# Widening and cooling in a softening valley

Particles cross a saddle at 300 K and run down a valley that softens and then turns into a ridge. The model is classical and frictionless, with round parameters rather than those of a molecule. All particles have forward energy $k_BT$, and sideways motion is kept to linear order. The sideways force constant is $k=k_0(1-x/150\ \mathrm{pm})$, with $k_0=20$ N/m. The curves show how far the particles spread sideways, and how much of that spread comes from their thermal starting positions and velocities.

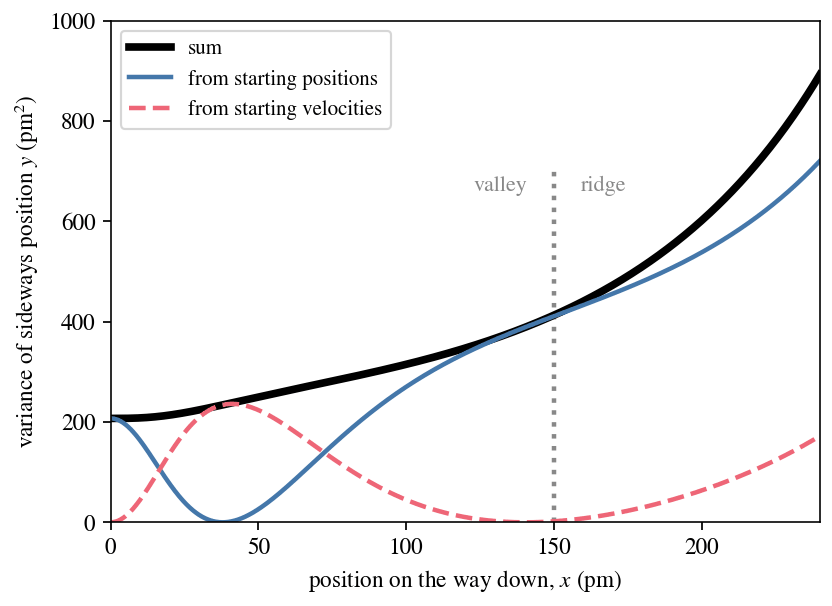

Read at the centres of the lines, the heights are good to about 10 pm². The last two columns scale the first sum by $k_0/k$ and by $\sqrt{k_0/k}$.

| $x$ (pm) | blue (pm²) | dashed (pm²) | black (pm²) | $k/k_0$ | $210\,k_0/k$ | $210\sqrt{k_0/k}$ |
|---:|---:|---:|---:|---:|---:|---:|
| 0 | 210 | 0 | 210 | 1 | 210 | 210 |
| 50 | 25 | 225 | 250 | 2/3 | 315 | 257 |
| 75 | 150 | 130 | 280 | 1/2 | 420 | 297 |
| 100 | 270 | 45 | 315 | 1/3 | 630 | 364 |

The $k_0/k$ column is what thermal equilibrium at 300 K would give at each position. The black curve stays far below it and close to the square-root column. This is the adiabatic law of an oscillator: when $k$ changes slowly, energy divided by frequency is conserved, so the energy falls as $\sqrt{k}$ and the variance $\sigma^2$ grows as $1/\sqrt{k}$.

Neither coloured curve obeys this law alone. Each follows one phase of the oscillation, and the two are a quarter cycle apart. The thermal start gives both phases equal weight, so their sum loses most of the swing.

The table also holds a quantity that is not drawn, the mean sideways potential energy $\tfrac12 k\sigma^2$. Relative to the start, it is $280/420\approx0.67$ at 75 pm and $315/630=0.50$ at 100 pm. While the black curve climbs, the sideways potential energy falls: at 100 pm it is what an equilibrium ensemble at about 150 K would have in the same valley.

The square-root law overshoots by about 3% at 50 pm and 15% at 100 pm. The valley is then softening appreciably within the time $\sqrt{m/k}$, where $m$ is the particle mass. At the dotted line $k=0$ and the law diverges, but the black curve passes through at a finite height.

**A new case.** Take another valley with the same starting variance, which softens slowly to $k_0/4$ and stays there. The law gives a doubled variance, $2\times210=420$ pm², and half the initial potential energy; equilibrium at 300 K would give 840 pm². Now find 420 pm² on the black curve and look at how much stiffness is left there. The slow valley reaches this width with a quarter of its stiffness intact.